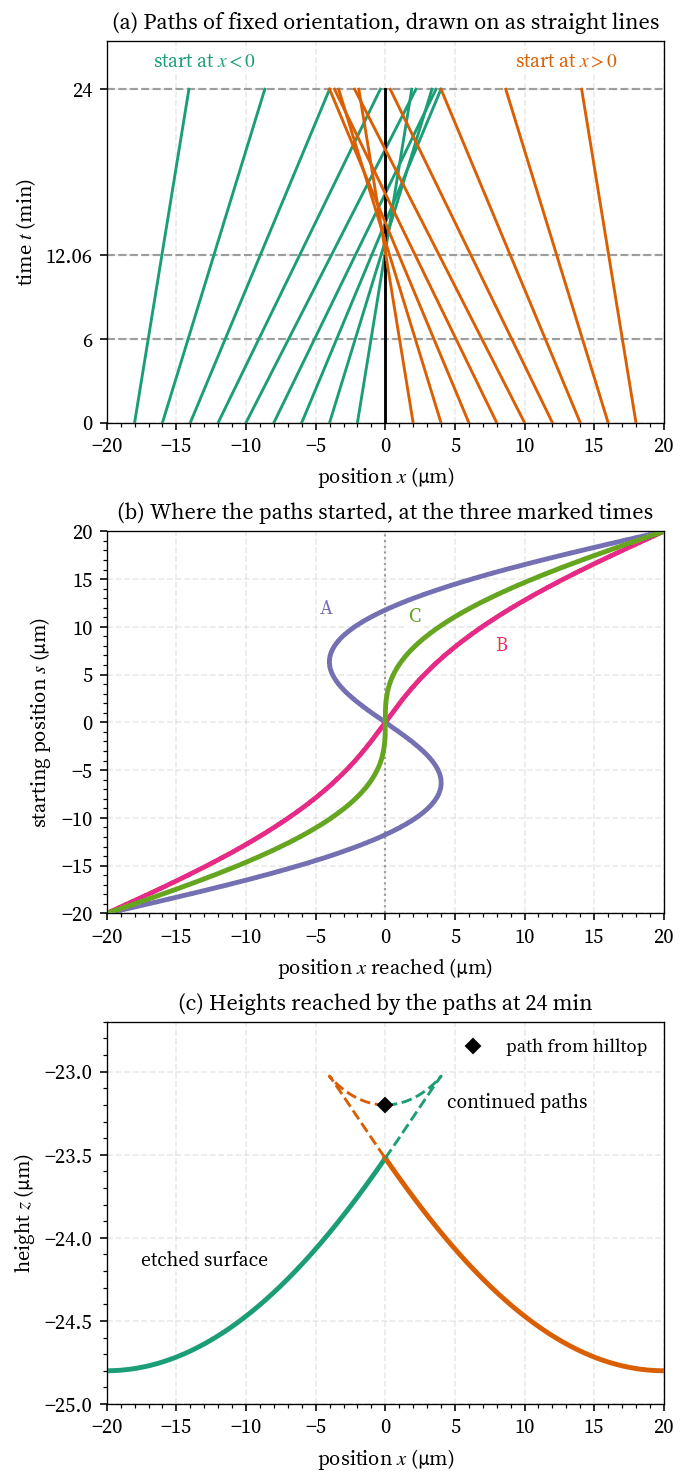

Etch a crystal, and some faces of it dissolve faster than others. Take a long, gently rounded ridge, one wave in a row of identical waves 40 µm apart, on a model crystal with chosen etch rates. The rate depends only on which way the surface faces; the liquid never gets exhausted. How does a smooth crest become a sharp edge?

Start by following slopes instead of atoms. On this ridge, steeper ground sinks faster. Just below the crest, the ground gets steeper as you go downhill, so the lower side of any small patch sinks more than its upper side, and the patch steepens. The slope it used to have is now found a little closer to the crest. Each slope therefore travels sideways, at a steady speed set by the slope alone. That is why every line in panel (a) is straight.

The steeper the slope, the faster it travels, so the line that leans most marks the steepest place on the original ridge. It starts 10 µm from the crest, halfway to the valley. The lines starting at 6 and 14 µm are parallel: they carry the same slope, one from above the steepest place and one from below it.

Panel (b) asks the reverse question: if you stand at some position, where did the slope under your feet come from? On curve B, at 6 min, every position has one answer. Curve C, at about 12 min, stands upright as it passes through the centre. There, neighbouring slopes that began slightly apart are arriving together, and the rounded crest has narrowed to a point of vanishing radius.

By 24 min, curve A has folded over. It crosses the central dotted line three times, so three starting places lay claim to the same spot: the old hilltop, and one place about 12 µm away on either side. A real surface can have only one height there.

Panel (c) settles the claim. The hilltop began at a height of 0.8 µm and, being level, sinks at 1.0 µm/min. After 24 min its path would put it at

$$0.8-24\times1.0=-23.2\ \text{µm},$$

where the black diamond sits. The two flank paths meet lower down, at the tip of the solid curve. They win. On this ridge the sinking speed rises ever more strongly with slope, and it follows that the surface can never stand above the height given by any of the paths. If an edge swallows the paths that reach it and sends out no new ones, the surface is simply the lowest height on offer. The dashed loop is what the paths would have drawn had they carried on after being swallowed.

The gap between diamond and tip, about 0.3 µm, has a direct meaning. Until 12 min the crest was still level and sank at the level rate. Since then it has been an edge, lowered by the sloping ground on both sides. Spread over the remaining 12 min, the gap amounts to

$$\frac{0.3\ \text{µm}}{12\ \text{min}}\approx0.025\ \text{µm/min},$$

so the edge has been sinking two to three percent faster than level ground. Sharpening the crest has made it wear down more quickly.

The fold also tells us how much of the original ridge has left no trace. Everything that started between the two outer crossings of curve A has been swallowed: about 24 µm out of each 40 µm wave. The whole surface at 24 min, edge to edge, descends from the remaining 16 µm around the valley.

Now return to panel (a) with the edge in mind. At any moment, the angle of the edge is set by the slopes just reaching the black line. The first arrivals come from beside the hilltop and are almost level, so the edge is born with hardly any angle at all. Steeper slopes follow, and the edge grows sharper. Then comes the line that started at 10 µm, carrying the steepest slope there is. Trace it to the black line and read off the time: that is when the edge is at its sharpest. It lies before 24 min, so the edge in panel (c) is already growing blunter, fed by gentler slopes from nearer the valley.